**Wegner density of states of the lowest Landau level, with an inversion for a GaN two-dimensional gas**

**Conventions**

Electrons move in a plane in a perpendicular field B, and H = E₀ + PVP. P projects on one spin-resolved lowest Landau level. V is Gaussian white noise with mean 0 and ⟨V(r)V(r′)⟩ = w δ(r − r′). Further, l² = ħ/(eB), n_L = 1/(2πl²), G₀² = w n_L and y = (E − E₀)/G₀. The function erfi(y) is (2/√π) times the integral of exp(t²) from 0 to y.

**Result**

The averaged density of states per area is ρ(E) = (n_L/G₀) p(y), with

p(y) = (2/π^(3/2)) exp(y²) / [1 + erfi(y)²].   (1)

Integration from −∞ gives the filled fraction

f(y) = 1/2 + (1/π) arctan erfi(y).   (2)

For |y| → ∞, erfi(|y|) → exp(y²)/(√π |y|), so p → (2/√π) y² exp(−y²).

The full density of states has a single maximum at the level centre, where the limiting form vanishes. Both are plotted as functions of y, so the curves hold for any B and w. In the tails they approach each other slowly: at |y| = 2 the limiting form is still 1.5 times the full result.

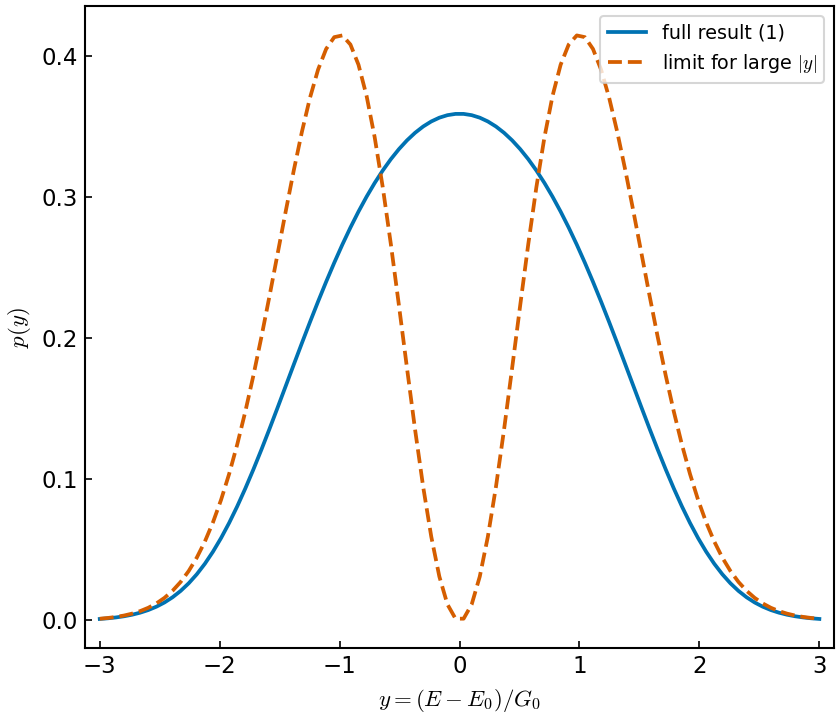

**Inverse problem**

A model GaN quantum well at 30 T holds independent electrons at zero temperature, all in this one level. The readings below are made up for the exercise and rounded. Chemical potentials μ are counted from a fixed zero.

| reading | density n (cm⁻²) | μ (meV) |
|---|---|---|
| 1 | 1.2 × 10¹¹ | 2.94 |
| 2 | 4.8 × 10¹¹ | 5.92 |

The standard errors, all independent, are σ_n = 3 × 10⁹ cm⁻² and σ_μ = 0.04 meV. B carries no error. Find E₀ and w.

**Inversion**

With f_i = n_i/n_L, (2) gives y_i from erfi(y_i) = tan[π(f_i − 1/2)]. Since μ_i = E₀ + G₀y_i,

G₀ = (μ₂ − μ₁)/(y₂ − y₁),  E₀ = (y₂μ₁ − y₁μ₂)/(y₂ − y₁),  w = 2πl²G₀².   (3)

Here n_L = 7.25 × 10¹¹ cm⁻², f₁ = 0.165, f₂ = 0.662, y₁ = −1.03 and y₂ = 0.459.

**Errors**

To first order, (2) gives δy_i = δn_i/(n_L p_i), with p_i = p(y_i). Varying μ_i = E₀ + G₀y_i gives

ε_i ≡ δμ_i − G₀δy_i = δE₀ + y_iδG₀.

Hence δG₀ = (ε₂ − ε₁)/(y₂ − y₁) and δE₀ = (y₂ε₁ − y₁ε₂)/(y₂ − y₁). The ε_i are independent, with variances s_i² = σ_μ² + [G₀σ_n/(n_L p_i)]². Therefore

σ_G = √(s₁² + s₂²)/(y₂ − y₁),
σ_E = √(y₂²s₁² + y₁²s₂²)/(y₂ − y₁),
σ_w = 2wσ_G/G₀.   (4)

With s₁ = 0.0514 meV and s₂ = 0.0469 meV, the inferred values are:

- G₀ = 2.00 ± 0.05 meV
- E₀ = 5.00 ± 0.04 meV
- w = 552 ± 26 meV² nm²

**Proof of (1)**

*1. Moments.* Set E₀ = 0 and write z for the complex coordinate. Up to complex conjugation, set by the field direction,

P(r,r′) = n_L exp[−(|z|² + |z′|²)/(4l²) + z z̄′/(2l²)].

The average of ⟨0|(PV)²ⁿP|0⟩ is a sum over pairings of the 2n factors V. Each pairing turns the path 0 → r₁ → … → r₂ₙ → 0 into a closed trail through a root and n vertices, each visited twice. Let A_jk count the steps from vertex j to vertex k, and let L = 2·1 − A. The Gaussian integral gives

wⁿ n_L^(2n+1) (2πl²)ⁿ/det L = n_L G₀²ⁿ/det L.

It converges because the real part of Σ z_j L_jk z̄_k is half the sum of |z_j − z_k|² over all steps, with z = 0 at the root.

*2. Counting.* By the matrix-tree theorem det L is the number t of spanning trees directed to the root. By the BEST theorem t is also the number of Euler trails from the root, since each vertex has two exits and the root one. Label the vertices, and the two entries and two exits of each. Every pairing then has n!4ⁿ labelled copies, and every connected wiring of exits to entries carries t trails of weight 1/t. So the 2n-th moment of y is

m₂ₙ = C_n/(n!4ⁿ),

where C_n counts connected wirings. Odd moments vanish. For n = 2 the three pairings have t = 1, 1, 2, so m₄ = 5/2.

*3. Summation.* All wirings number (2n+1)!, and those without the root (2n)!. Splitting off the root's component gives, as formal series,

Σ C_n uⁿ/n! = [Σ (2n+1)! uⁿ/n!] / [Σ (2n)! uⁿ/n!].

Let Z(y) = ∫₀^∞ exp(iys − s²/4) ds. Repeated integration by parts gives Z ~ (i/y) Σ (2n)! uⁿ/n! with u = 1/(4y²), for |y| → ∞ in the closed upper half-plane. The same steps for Z′ yield

F(y) ≡ −Z′(y)/Z(y) ~ Σ m₂ₙ/y^(2n+1).

*4. Density.* On the real axis Z = √π exp(−y²)[1 + i erfi(y)]. Re Z is harmonic above the axis, positive on it and zero at infinity, so it is positive throughout and F is analytic there. Closing the contour by a large semicircle shows that −Im F/π on the axis has the moments m_k. This function is

(1/π) d(arg Z)/dy = (1/π) d[arctan erfi(y)]/dy,

which is (1). Since t ≥ 1, m₂ₙ ≤ (2n−1)!!, and Carleman's criterion makes the density with these moments unique. ∎